# Trap depth profiling with the λ correction: an out-diffused EL2 profile in GaAs

**Premises and conventions.** A metal contact at $x=0$ sits on n-type material that fills $x>0$. The shallow donors have uniform net density $N$. A deep donor of density $N_T(x)$ is neutral when it holds its electron and carries charge $+q$ when it is empty, with $q>0$. The reverse bias $U$ is counted positive, and $qV_{bi}$ is the band bending at $U=0$. The depletion layer has an abrupt edge at $x=W$, beyond which the material is neutral. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and results are kept to first order in $N_T/N$.

The trap exchanges electrons with the conduction band alone. Its level $E_T$ is defined by half occupation at $E_T=E_F$, and the occupation is treated as a step at that crossing. The electron quasi-Fermi level is taken as flat, at its bulk value $E_F$, through the depletion layer. The difference $E_F-E_T>0$ refers to the neutral bulk.

## Problem 1: Where does the trap level cross the Fermi level?

Find the distance $\lambda$ between the depletion edge and the crossing point. State the condition for a crossing to exist. Evaluate the lengths for a GaAs model at 300 K with the assumed values $N=$ 2 × 10¹⁶ cm⁻³, $V_{bi}=$ 0.9 V and $E_F-E_T=$ 0.7 eV, at reverse biases of 10 V and 0 V. The relative permittivity is 12.87 (compiled value, Rakita 2019).

### Solution

Let $s=W-x$ be the distance from the depletion edge towards the metal. Between the edge and the crossing the traps are filled and therefore neutral, so the charge density there is $qN$. The field vanishes at $s=0$, and Gauss's law gives its magnitude as $qNs/\varepsilon$. One more integration gives the upward bending of every electron level:

$$
\Delta E(s)=\frac{q^2N}{\varepsilon}\int_0^s u\,du=\frac{q^2Ns^2}{2\varepsilon}.
$$

The trap level starts at $E_F-E_T$ below the Fermi level and reaches it when $\Delta E(\lambda)=E_F-E_T$. Hence

$$
\boxed{\lambda=\sqrt{\frac{2\varepsilon(E_F-E_T)}{q^2N}}}
$$

The bias does not appear in this expression, so $\lambda$ stays the same when the depletion edge moves. Traps are empty for $x<W-\lambda$ and filled for $x>W-\lambda$.

To leading order in $N_T/N$, the total bending $q(V_{bi}+U)$ fixes the depletion width:

$$
W(U)=\sqrt{\frac{2\varepsilon(V_{bi}+U)}{qN}}.
$$

A crossing inside the layer requires $\lambda<W$, which is the condition $E_F-E_T<q(V_{bi}+U)$.

For the model, $\lambda=$ 223 nm. The other lengths are:

| Reverse bias (V) | $W$ (nm) | $W-\lambda$ (nm) |
|---|---|---|
| 10 | 880 | 657 |
| 0 | 253 | 29.9 |

The condition for a crossing is met at both biases.

## Problem 2: What capacitance change does a filling pulse cause?

The diode rests at reverse bias $U_r$. A pulse lowers the reverse bias to $U_p<U_r$ and lasts until the trap occupation is steady. The bias then returns to $U_r$. Find the relative capacitance change immediately after the return, for an arbitrary profile $N_T(x)$. The capacitance is probed at a frequency too high for the traps to respond.

### Solution

Write $W_r$ and $W_p$ for the steady depletion widths at $U_r$ and $U_p$, and define

$$
x_r=W_r-\lambda,\qquad x_p=W_p-\lambda .
$$

At the end of the pulse, traps are filled for $x>x_p$. In the steady state at $U_r$, they are filled for $x>x_r$. The traps with $x_p<x<x_r$ are therefore the ones whose charge differs between the start and the end of the transient.

Let $W_i$ be the depletion width immediately after the return to $U_r$. The voltage across the layer is $\varepsilon^{-1}\int x\rho\,dx$, where $\rho$ is the charge density. It is the same at the start and at the end of the transient:

$$
\frac{NW_i^2}{2}+\int_0^{x_p}xN_T\,dx=\frac{NW_r^2}{2}+\int_0^{x_r}xN_T\,dx .
$$

Subtracting the common part of the integrals gives

$$
\frac{W_i^2}{W_r^2}=1+2S,\qquad
S=\frac{1}{NW_r^2}\int_{x_p}^{x_r}xN_T(x)\,dx .
$$

The probe moves the depletion edge by $dW$ while the trap charge stays fixed. For contact area $A$, it changes the charge by $qNA\,dW$ and the voltage by $qNW\,dW/\varepsilon$. Their ratio is $C=\varepsilon A/W$. With $C_i$ the capacitance just after the pulse, $C_r$ the steady one and $\Delta C=C_i-C_r$,

$$
\frac{\Delta C}{C_r}=\frac{W_r}{W_i}-1=(1+2S)^{-1/2}-1=-S+O(S^2).
$$

To first order the signal is therefore

$$
\boxed{\frac{|\Delta C|}{C_r}=\frac{1}{NW_r^2}\int_{W_p-\lambda}^{W_r-\lambda}xN_T(x)\,dx}
$$

The change $\Delta C$ is negative because the captured electrons remove positive charge, and the layer must widen to support the same voltage. The factor $x$ gives a trap near the metal less weight than a trap farther away.

## Problem 3: What does λ do to the signal of a uniform trap?

Evaluate the signal for constant $N_T$. Find the factor by which the inferred density is wrong if $\lambda$ is set to zero. Apply both results to the model of Problem 1 with an assumed uniform density $N_T=$ 10¹⁵ cm⁻³, for a pulse from 10 V to 0 V reverse bias.

### Solution

The integral of $x$ between the two crossing points gives

$$
\boxed{\frac{|\Delta C|}{C_r}=\frac{N_T}{2N}\,
\frac{(W_r-\lambda)^2-(W_p-\lambda)^2}{W_r^2}}
$$

Factor the difference of squares. The difference of the two crossing depths is $W_r-W_p$, and their sum is $W_r+W_p-2\lambda$. Setting $\lambda=0$ changes the sum and leaves the difference unchanged. If $N_T^{(0)}$ denotes the density inferred from the same signal with $\lambda=0$, then

$$
\frac{N_T^{(0)}}{N_T}=1-\frac{2\lambda}{W_r+W_p}.
$$

For the model, the signal is 1.39 %. The formula with $\lambda=0$ would predict 2.29 % for the same density. An analysis without $\lambda$ therefore returns 0.606 times the true density.

## Problem 4: How does the pulse height select a depth?

Keep $U_r$ fixed and vary the pulse height $H=U_r-U_p$. Express $N_T$ at one depth through the slope of the signal. Then find a form that works with finite steps of the pulse height.

### Solution

Let $S(H)$ be the first-order signal $|\Delta C|/C_r$. Only the lower limit $x_p=W_p-\lambda$ of its integral depends on $H$, so

$$
\frac{dS}{dH}=-\frac{x_pN_T(x_p)}{NW_r^2}\,\frac{dW_p}{dH}.
$$

To leading order in $N_T/N$, the widths obey $W_p^2=W_r^2-2\varepsilon H/(qN)$. Differentiation gives

$$
\frac{dW_p}{dH}=-\frac{\varepsilon}{qNW_p}.
$$

The two minus signs cancel. Solving for the density yields

$$
\boxed{N_T(W_p-\lambda)=\frac{qN^2W_r^2}{\varepsilon}\,
\frac{W_p}{W_p-\lambda}\,\frac{dS}{dH}}
$$

The correction acts twice: it shifts the depth from $W_p$ to $W_p-\lambda$, and it multiplies the density by $W_p/(W_p-\lambda)$. For the model pulse to 0 V this factor is 8.47.

**Finite steps.** Let two pulses end at widths $W_a<W_b$, with crossing depths $x_a<x_b$ and signals $S_a$ and $S_b$. The part of the integral from $x_b$ to $x_r$ is common to both signals. Subtraction leaves

$$
S_a-S_b=\frac{1}{NW_r^2}\int_{x_a}^{x_b}xN_T(x)\,dx .
$$

Define the mean density in this window with weight $x$:

$$
\bar N_{ab}=\frac{\int_{x_a}^{x_b}xN_T\,dx}{\int_{x_a}^{x_b}x\,dx}.
$$

The denominator equals $(x_b^2-x_a^2)/2$, and therefore

$$
\boxed{\bar N_{ab}=\frac{2NW_r^2(S_a-S_b)}{x_b^2-x_a^2}}
$$

No numerical derivative is needed. For a continuous profile the window mean tends to the local density as $x_b\to x_a$. Setting $\lambda=0$ replaces the denominator by $W_b^2-W_a^2$ and multiplies the inferred mean by $1-2\lambda/(W_a+W_b)$. For a given $\lambda$, this factor is smallest for the window with the smallest $W_a+W_b$, which lies nearest the surface.

## Problem 5: Recover the EL2 profile under an annealed GaAs surface

A GaAs wafer with an initially uniform EL2 density $N_b$ is annealed for 1800 s, and a contact is then formed on the annealed surface. EL2 is represented by the model donor of Problem 1, with the same assumed $N$, $V_{bi}$ and $E_F-E_T$. The anneal is assumed to leave $N$ uniform, and the contact is assumed to consume no GaAs. From a resting reverse bias of 10 V, the exercise supplies these readings:

| Reverse bias during pulse (V) | $\lvert\Delta C\rvert/C_r$ (%) |
|---|---|
| 0 | 1.1446 |
| 1 | 1.1269 |
| 2 | 1.0746 |
| 4 | 0.8872 |
| 6 | 0.6278 |

Find the depth profile, the bulk density $N_b$ and the diffusion coefficient $D$. Assume a constant $D$, a surface density held at zero during the anneal, and a crystal that is deep compared with the diffusion length.

### Solution

**Step 1: density in each depth window.** Each pulse bias gives a width $W_p$ and a crossing depth $x_p=W_p-\lambda$. Neighbouring readings give the window means of Problem 4. The last window ends at $x_r$, where the signal is zero because $U_p=U_r$ fills no additional traps.

| Pulse biases (V) | Window with $\lambda$ (nm) | $\bar N_{ab}$ (cm⁻³) | Window with $\lambda=0$ (nm) | Density with $\lambda=0$ (cm⁻³) |
|---|---|---|---|---|
| 0, 1 | 29.9 to 144 | 2.75 × 10¹⁴ | 253 to 368 | 7.72 × 10¹³ |
| 1, 2 | 144 to 231 | 4.99 × 10¹⁴ | 368 to 454 | 2.28 × 10¹⁴ |
| 2, 4 | 231 to 367 | 7.13 × 10¹⁴ | 454 to 590 | 4.09 × 10¹⁴ |
| 4, 6 | 367 to 477 | 8.64 × 10¹⁴ | 590 to 701 | 5.65 × 10¹⁴ |
| 6, 10 | 477 to 657 | 9.53 × 10¹⁴ | 701 to 880 | 6.84 × 10¹⁴ |

The corrected density rises from the surface into the crystal. In the window nearest the surface, it is 3.56 times the value obtained with $\lambda=0$. The uncorrected analysis also places every window too deep by $\lambda=$ 223 nm.

**Step 2: the out-diffusion profile.** The diffusion equation with the stated initial and surface conditions has the solution

$$
N_T(x)=N_b\,\mathrm{erf}\!\left(\frac{x}{\ell}\right),\qquad \ell=2\sqrt{Dt},
$$

where $t$ is the anneal time. To compare it with the window means, define

$$
G(z)=\int_0^z u\,\mathrm{erf}(u)\,du
=\left(\frac{z^2}{2}-\frac14\right)\mathrm{erf}(z)+\frac{z\,e^{-z^2}}{2\sqrt\pi}.
$$

Differentiating the right-hand side returns $z\,\mathrm{erf}(z)$, and both sides vanish at $z=0$. Substituting $x=\ell u$ in the window mean gives

$$
\bar N_{ab}=N_b\,\frac{2\ell^2\left[G(x_b/\ell)-G(x_a/\ell)\right]}{x_b^2-x_a^2}.
$$

**Step 3: determine the two unknowns.** The ratio of the second window mean to the fifth does not contain $N_b$. Its measured value is 0.523. Solving the resulting equation for $\ell$ numerically gives

$\ell=$ 400 nm.

The fifth window then fixes the bulk density:

$N_b=$ 1.00 × 10¹⁵ cm⁻³.

**Step 4: test the profile on the unused windows.** The first, third and fourth windows did not enter the fit. The fitted profile predicts their means as follows:

| Pulse biases (V) | From readings (cm⁻³) | From fitted profile (cm⁻³) |
|---|---|---|
| 0, 1 | 2.75 × 10¹⁴ | 2.74 × 10¹⁴ |
| 2, 4 | 7.13 × 10¹⁴ | 7.13 × 10¹⁴ |
| 4, 6 | 8.64 × 10¹⁴ | 8.64 × 10¹⁴ |

The largest relative deviation is 0.21 %, so the error-function profile describes all five windows to within this deviation.

How much does the recovered EL2 profile change if $\lambda$ is neglected? The plot compares the fitted profile with the window densities obtained with $\lambda$ and with $\lambda=0$, each placed at the mean depth of its window with weight $x$, for $N=$ 2 × 10¹⁶ cm⁻³, $V_{bi}=$ 0.9 V, $E_F-E_T=$ 0.7 eV and a resting reverse bias of 10 V. The corrected densities follow the curve, whereas those with $\lambda=0$ lie deeper and well below it.

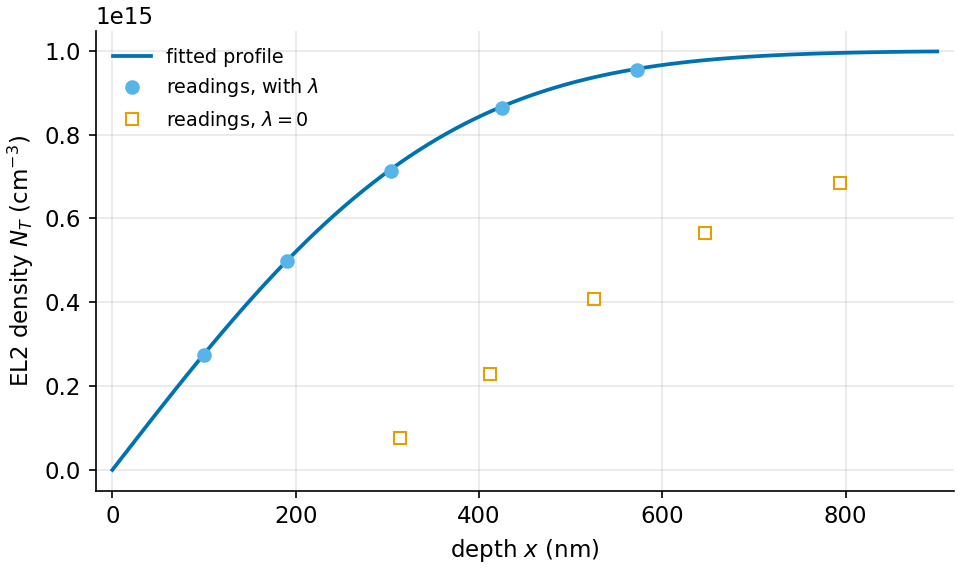

**Step 5: diffusion coefficient.** From $\ell=2\sqrt{Dt}$,

$$
D=\frac{\ell^2}{4t},
$$

which gives $D=$ 2.22 × 10⁻¹³ cm²/s for the anneal of 1800 s.

The values of $\ell$, $N_b$ and $D$ rest on the assumed donor density, band bending and trap level, and on the readings of the exercise. They are results of the model. The first-order treatment uses the small parameter $N_b/N=$ 0.0500.